# In-out correlation and the binding of H⁻: the split-shell function

Can a hydrogen atom hold a second electron? A plasma model that admits the ion H⁻ needs the answer to be yes. A product of two identical exponential orbitals gives an energy too high to prove it. Giving the two electrons different exponents, and symmetrising the product, supplies the proof. The same formula covers Be²⁺, so the two ions are treated side by side: $Z=1$ for H⁻ and $Z=4$ for Be²⁺.

## Conventions and the result

The nucleus is a fixed point charge $Z$ and the electrons are non-relativistic. Atomic units are used: lengths in bohr, energies in hartree. The Hamiltonian is

$$H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}} .$$

The spins form a singlet, which is antisymmetric, so the spatial function must be symmetric. The split-shell function is

$$\psi=e^{-ar_1-br_2}+e^{-br_1-ar_2},\qquad a\ge b>0 .$$

Its inner exponent is $a$ and its outer exponent is $b$. Let $S$ be the overlap of the two normalised orbitals:

$$S=\frac{8(ab)^{3/2}}{(a+b)^3}.$$

**Result.** The energy expectation value is

$$E(a,b,Z)=\frac{\tfrac12(a^2+b^2)+S^2ab+J+K}{1+S^2}-Z(a+b),$$

$$J=\frac{ab(a^2+3ab+b^2)}{(a+b)^3},\qquad K=\frac{20\,a^3b^3}{(a+b)^5}.$$

For $Z=1$ it has a minimum of -0.5133 hartree at $a=$ 1.039, $b=$ 0.283. This lies below $-\tfrac12$, the energy of a hydrogen atom with the other electron at rest far away.

**Why this proves binding.** By the Hunziker–van Winter–Zhislin theorem, the continuous spectrum of $H$ begins at $-Z^2/2$, the ground energy of the one-electron ion. By the variational principle, $E(a,b,Z)$ is an upper bound to the lowest energy of $H$. If the bound lies below $-Z^2/2$, the lowest energy does too, and it must belong to a bound state.

**Two useful variables.** Define the mean exponent $\zeta$ and the splitting variable $w$ by

$$\zeta=\frac{a+b}2,\qquad w=\frac{4ab}{(a+b)^2},\qquad 0<w\le1 .$$

Then $a=\zeta(1+\sqrt{1-w})$ and $b=\zeta(1-\sqrt{1-w})$. Equal exponents give $w=1$. As $b\to0$ at fixed $a$, $w\to0$. The pieces of the energy become

$$S^2=w^3,\quad ab=\zeta^2w,\quad a^2+b^2=2\zeta^2(2-w),$$

$$J=\frac{\zeta w(4+w)}8,\qquad K=\frac{5\zeta w^3}8 .$$

Hence

$$E=\zeta^2t(w)-\zeta\,[2Z-g(w)],$$

$$t=\frac{2-w+w^4}{1+w^3},\qquad g=\frac{w(4+w+5w^2)}{8(1+w^3)} .$$

The term $\zeta^2t$ is the kinetic energy, $-2Z\zeta$ the nuclear attraction and $\zeta g$ the electron repulsion. At fixed $\zeta$ the attraction does not depend on the splitting.

## Derivation 1: orbitals, shell potentials and direct minimisation

### Step 1. One-electron integrals

Take normalised orbitals $\varphi_k(r)=(k^3/\pi)^{1/2}e^{-kr}$ with $k=a,b$. The normalised two-electron function is

$$\Psi=\frac{\varphi_a(1)\varphi_b(2)+\varphi_b(1)\varphi_a(2)}{\sqrt{2(1+S^2)}} .$$

The overlap follows from a radial integral:

$$S=4(ab)^{3/2}\int_0^\infty r^2e^{-(a+b)r}\,dr=\frac{8(ab)^{3/2}}{(a+b)^3}.$$

Let $h=-\tfrac12\nabla^2-Z/r$. Acting on an exponential, it gives

$$h\,e^{-br}=\left(-\frac{b^2}2+\frac{b-Z}r\right)e^{-br}.$$

The integral of $\varphi_a\varphi_b/r$ is $4(ab)^{3/2}/(a+b)^2=S(a+b)/2$. Therefore

$$h_{ab}=S\left[-\frac{b^2}2+\frac{(b-Z)(a+b)}2\right]=\frac S2\,[ab-Z(a+b)] .$$

Setting the exponents equal gives $h_{aa}=\tfrac12a^2-Za$ and $h_{bb}=\tfrac12b^2-Zb$.

### Step 2. Repulsion between two shells

The density $\varphi_a^2$ is spherical. Gauss's law, with the potential vanishing at infinity, gives its potential

$$V_a(r)=\frac1r-e^{-2ar}\left(a+\frac1r\right).$$

The repulsion between the densities $\varphi_a^2$ and $\varphi_b^2$ is the integral of $\varphi_b^2V_a$. Its three terms are

$$J=b-\frac{ab^3}{(a+b)^3}-\frac{b^3}{(a+b)^2}.$$

Over the common denominator, the numerator is $b(a+b)^3-ab^3-b^3(a+b)=ab(a^2+3ab+b^2)$. This is the stated $J$.

The exchange integral needs no new integration. The product $\varphi_a\varphi_b$ equals $S$ times a normalised 1s density whose orbital exponent is $(a+b)/2$. For two equal shells of exponent $k$, the formula for $J$ reduces to $5k/8$. Thus

$$K=S^2\,\frac58\,\frac{a+b}2=\frac{20a^3b^3}{(a+b)^5}.$$

### Step 3. Assembly

In the expectation value, the two direct terms are equal and the two cross terms are equal. This leaves

$$E=\frac{h_{aa}+h_{bb}+2Sh_{ab}+J+K}{1+S^2}.$$

The terms containing $Z$ add up to $-Z(a+b)(1+S^2)$ in the numerator. The factor $1+S^2$ cancels there, and the stated $E(a,b,Z)$ follows.

### Step 4. Minimisation

For fixed $w$, the energy is a quadratic in $\zeta$ with $t>0$. For $Z\ge1$ the bracket $2Z-g$ is positive, because $g$ rises on $0<w<1$ to the value $5/8$. The rise follows from

$$g'(w)=\frac{4+2w+15w^2-8w^3-w^4}{8(1+w^3)^2}>0 .$$

The best mean exponent and the energy there are

$$\zeta=\frac{2Z-g}{2t},\qquad E(w)=-\frac{(2Z-g)^2}{4t}.$$

One variable remains. A search over $\tfrac12\le w\le1$ for $Z=1$ gives $w=$ 0.673, and hence $\zeta=$ 0.661. Converting back gives $a=$ 1.039 and $b=$ 0.283, with energy -0.5133 hartree. Since this is below $-\tfrac12$, H⁻ is bound.

The plot below shows $E(w)$ for $Z=1$, with the mean exponent $\zeta$ optimised at each $w$. Around its minimum the curve lies below the threshold, but towards equal exponents it climbs back above it, reaching -0.4727 hartree at $w=1$.

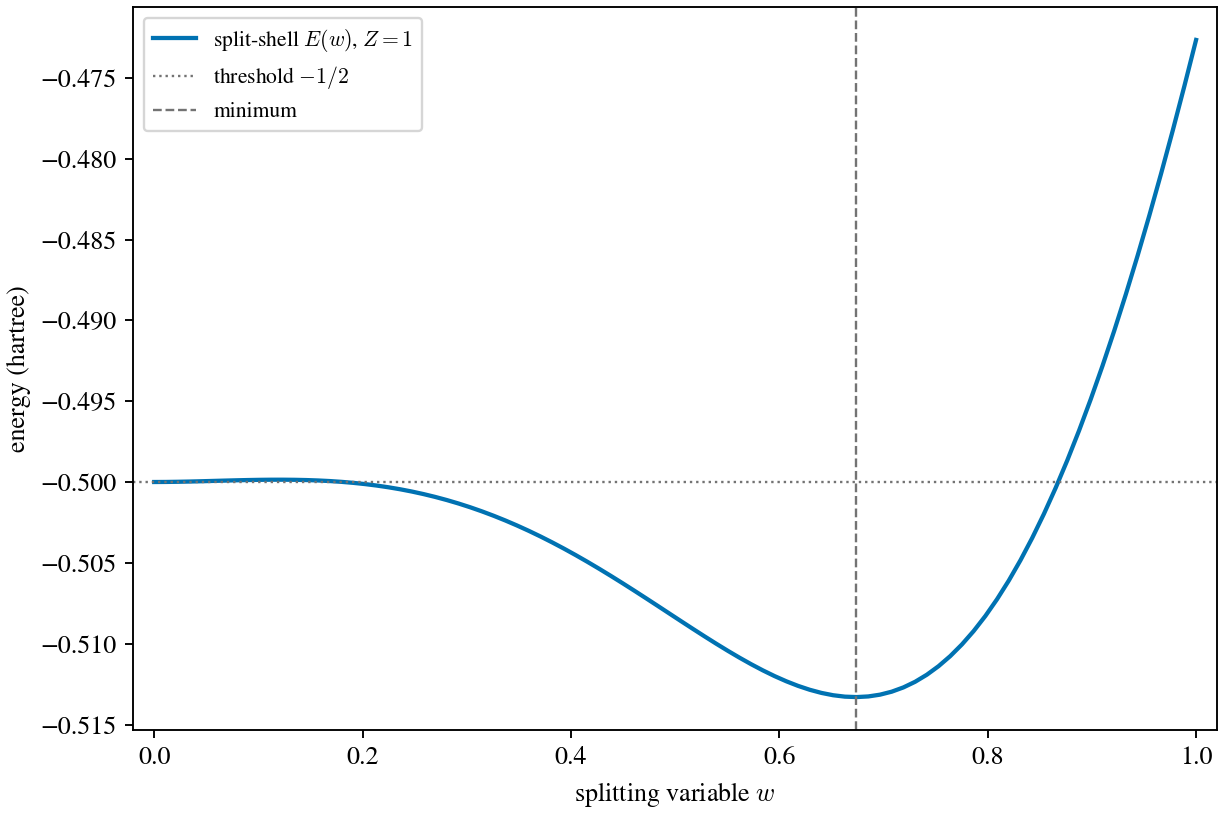

The same search for $Z=4$ gives $a=$ 4.390, $b=$ 2.985 and -13.6230 hartree for Be²⁺.

## Derivation 2: one generating integral and an inverse solution

This route uses neither normalised orbitals nor shell potentials. It treats the three distances $r_1,r_2,r_{12}$ on the same footing and obtains every integral by differentiating one function.

### Step 1. The generating integral

Define

$$M(\alpha,\beta,\gamma)=\iint\frac{e^{-\alpha r_1-\beta r_2-\gamma r_{12}}}{r_1r_2r_{12}}\,d^3r_1\,d^3r_2 .$$

Let $\theta$ be the angle between the two position vectors. At fixed $r_1,r_2$, the relation $r_{12}^2=r_1^2+r_2^2-2r_1r_2\cos\theta$ gives $r_{12}\,dr_{12}=r_1r_2\sin\theta\,d\theta$. After the other angles are integrated, the volume element is

$$8\pi^2\,r_1r_2r_{12}\,dr_1\,dr_2\,dr_{12}.$$

Its factor $r_1r_2r_{12}$ cancels the denominator of $M$. The three distances must satisfy the triangle inequalities. These become independent conditions in the variables

$$x=r_2+r_{12}-r_1,\quad y=r_1+r_{12}-r_2,\quad v=r_1+r_2-r_{12},$$

each of which runs from 0 to infinity. The inverse relations are $r_1=(y+v)/2$, $r_2=(x+v)/2$ and $r_{12}=(x+y)/2$, with Jacobian $1/4$. The integral factorises into three exponentials:

$$M=\frac{8\pi^2}4\cdot\frac2{\beta+\gamma}\cdot\frac2{\alpha+\gamma}\cdot\frac2{\alpha+\beta}
=\frac{16\pi^2}{(\alpha+\beta)(\beta+\gamma)(\gamma+\alpha)} .$$

### Step 2. The integrals by differentiation

Each derivative with respect to a parameter brings down minus the matching distance. At $\gamma=0$ this yields the norm integral

$$N(\alpha,\beta)=\iint e^{-\alpha r_1-\beta r_2}\,d^3r_1d^3r_2=-\partial_\alpha\partial_\beta\partial_\gamma M=\frac{64\pi^2}{\alpha^3\beta^3}$$

and the repulsion integral

$$G(\alpha,\beta)=\iint\frac{e^{-\alpha r_1-\beta r_2}}{r_{12}}\,d^3r_1d^3r_2=\partial_\alpha\partial_\beta M=\frac{32\pi^2(\alpha^2+3\alpha\beta+\beta^2)}{\alpha^2\beta^2(\alpha+\beta)^3}.$$

For the attraction, $\partial_\beta\partial_\gamma M$ at $\gamma=0$ gives the integral with $1/r_1$. It equals $32\pi^2/(\alpha^2\beta^3)=\tfrac12\alpha N$. By symmetry, the integral with $1/r_2$ is $\tfrac12\beta N$.

### Step 3. The energy quotient

Write $A=e^{-ar_1-br_2}$ and $B=e^{-br_1-ar_2}$, so that $\psi=A+B$. Let $N_d=N(2a,2b)$ be the integral of $A^2$, which equals that of $B^2$. Let $N_x=N(a+b,a+b)$ be the integral of $AB$. Then

$$\iint\psi^2=2(N_d+N_x),\qquad \frac{N_x}{N_d}=\frac{64a^3b^3}{(a+b)^6}=S^2 .$$

Integration by parts turns the kinetic energy into squared gradients:

$$|\nabla_1\psi|^2+|\nabla_2\psi|^2=(aA+bB)^2+(bA+aB)^2 .$$

Half its integral is $(a^2+b^2)N_d+2abN_x$. For the attraction, the two distances together contribute $(a+b)N_d$ from each square and $(a+b)N_x$ from each of the two cross terms. The integral of $\psi^2(1/r_1+1/r_2)$ is therefore $2(a+b)(N_d+N_x)$. Division by the norm leaves

$$\left\langle\frac1{r_1}+\frac1{r_2}\right\rangle=a+b .$$

The repulsion contributes $2G(2a,2b)+2G(a+b,a+b)$. Inserting the formula for $G$ gives

$$\frac{G(2a,2b)}{N_d}=J,\qquad\frac{G(a+b,a+b)}{N_d}=K .$$

Dividing all contributions by $2N_d(1+S^2)$ reproduces $E(a,b,Z)$.

### Step 4. Binding from a single point

Binding requires one value below the threshold, so no minimisation is needed. Take $Z=1$, $a=1$ and $b=\tfrac14$:

- $S^2=$ 0.26214
- $J=$ 0.2320
- $K=$ 0.1024
- $E=$ -0.5122 hartree

This is below $-\tfrac12$, so H⁻ is bound.

### Step 5. The stationary point, solved backwards

Instead of choosing $Z$ and searching for $w$, choose $w$ and ask which $Z$ makes it stationary. With $E=\zeta^2t-\zeta(2Z-g)$, the two conditions are

$$\frac{\partial E}{\partial w}=0:\ \ \zeta=-\frac{g'}{t'},\qquad
\frac{\partial E}{\partial\zeta}=0:\ \ Z=\zeta t+\frac g2 .$$

Differentiation gives

$$t'=-\frac{1+6w^2-6w^3-w^6}{(1+w^3)^2},$$

which is negative for $0<w<1$. The mean exponent is then an explicit function of $w$:

$$\zeta(w)=\frac{4+2w+15w^2-8w^3-w^4}{8(1+6w^2-6w^3-w^6)} .$$

Substituting the second condition into the energy gives $E=-\zeta^2t$, so the total energy is minus the kinetic energy. Solving $Z(w)=1$ between $w=\tfrac12$ and $w=1$ gives $w=$ 0.673 and $E=$ -0.5133 hartree. Solving $Z(w)=4$ there gives $w=$ 0.964 and $E=$ -13.6230 hartree. Both energies agree with the direct minimisation.

## Reading the result

| Quantity | H⁻, $Z=1$ | Be²⁺, $Z=4$ |
|---|---:|---:|
| Inner exponent $a$ (1/bohr) | 1.039 | 4.390 |
| Outer exponent $b$ (1/bohr) | 0.283 | 2.985 |
| Squared overlap $S^2$ | 0.305 | 0.895 |
| One-electron threshold (hartree) | -0.5000 | -8.0000 |
| Equal exponents (hartree) | -0.4727 | -13.5977 |
| Split exponents (hartree) | -0.5133 | -13.6230 |
| Lowering by splitting (eV) | 1.106 | 0.689 |

The equal-exponent row is the case $w=1$, where $t=1$ and $g=5/8$. Its minimum is $-(Z-5/16)^2$. For H⁻ this lies above the threshold and proves nothing about binding. For Be²⁺ it already lies below the threshold, so splitting improves the energy but does not decide the question.

The split-shell energy also gives a lower bound to the energy needed to detach one electron. For H⁻, within the fixed-nucleus Hamiltonian, that energy is at least 0.362 eV.

### Why splitting pays

At $w=1$ the derivatives are $t'=0$ and $g'=3/8$. A small decrease of $w$ from 1 therefore has no first-order kinetic cost, while the repulsion falls. For every $Z>5/16$, the best equal-exponent function can be improved by splitting.

The second derivative $t''(1)=3$ sets the cost at the next order. Put $w=1-y/Z$ and let $Z$ grow at fixed $y$. The energy relative to $-(Z-5/16)^2$ tends to

$$-\frac38y+\frac32y^2 ,$$

whose minimum, at $y=1/8$, is $-3/128$ hartree, or -0.638 eV. Along this path the gain approaches a constant while the total energy grows as $Z^2$.

### Why it is called in-out correlation

The distances of the two electrons from the nucleus are statistically linked. The required orbital integrals are $3/(2a)$, $3/(2b)$ and $3S/(a+b)$. With

$$q=\frac{1+w^4}{w(1+w^3)},$$

they give $\langle r_1\rangle=3q/(2\zeta)$ and $\langle r_1r_2\rangle=9q/(4\zeta^2)$. The covariance is

$$\langle r_1r_2\rangle-\langle r_1\rangle\langle r_2\rangle=-\frac{9q(1-w)}{4\zeta^2w(1+w^3)} .$$

It is negative whenever $w<1$: if one electron is farther out than average, the other tends to be farther in. For a product of identical orbitals it is zero. At the minimum it is −2.63 bohr² for H⁻ and −0.00335 bohr² for Be²⁺.

### The same function as configuration interaction

Define two orthonormal orbitals,

$$\chi_\pm=\frac{\varphi_a\pm\varphi_b}{\sqrt{2(1\pm S)}} .$$

The split-shell function then contains two doubly occupied configurations with opposite signs:

$$\Psi=\frac{(1+S)\,\chi_+(1)\chi_+(2)-(1-S)\,\chi_-(1)\chi_-(2)}{\sqrt{2(1+S^2)}} .$$

The weight of the second is $(1-S)^2/[2(1+S^2)]$. It is 7.68 percent for H⁻ and 0.0768 percent for Be²⁺.

Could a more flexible single orbital do the same job? Test this with the H⁻ exponents already found. Put both electrons into the orbital $\varphi_a+x\varphi_b$ and minimise over $0\le x\le4$. The energy is -0.4826 hartree, above $-\tfrac12$. With these two exponentials and this range of $x$, the closed-shell product does not establish binding; the split-shell function does.

## What each route assumes

**Both routes** assume a fixed point nucleus, the non-relativistic Coulomb Hamiltonian, a singlet spin function and positive exponents. The conclusion of binding also uses the variational principle and the stated threshold theorem.

**Derivation 1** assumes spherical orbital densities, so that Gauss's law gives the shell potential. It applies the Laplacian directly to the exponentials. Its minimisation uses $t>0$ and $2Z-g>0$, and it searches the interval $\tfrac12\le w\le1$.

**Derivation 2** assumes that $M$ may be differentiated under the integral sign. This holds here because the integrals converge absolutely for $\alpha,\beta>0$ near $\gamma=0$. The gradient form requires the surface terms to vanish, which the exponential decay ensures. The inverse solution divides by $t'$, which is nonzero for $0<w<1$. The binding proof at $a=1$, $b=\tfrac14$ does not depend on that solution.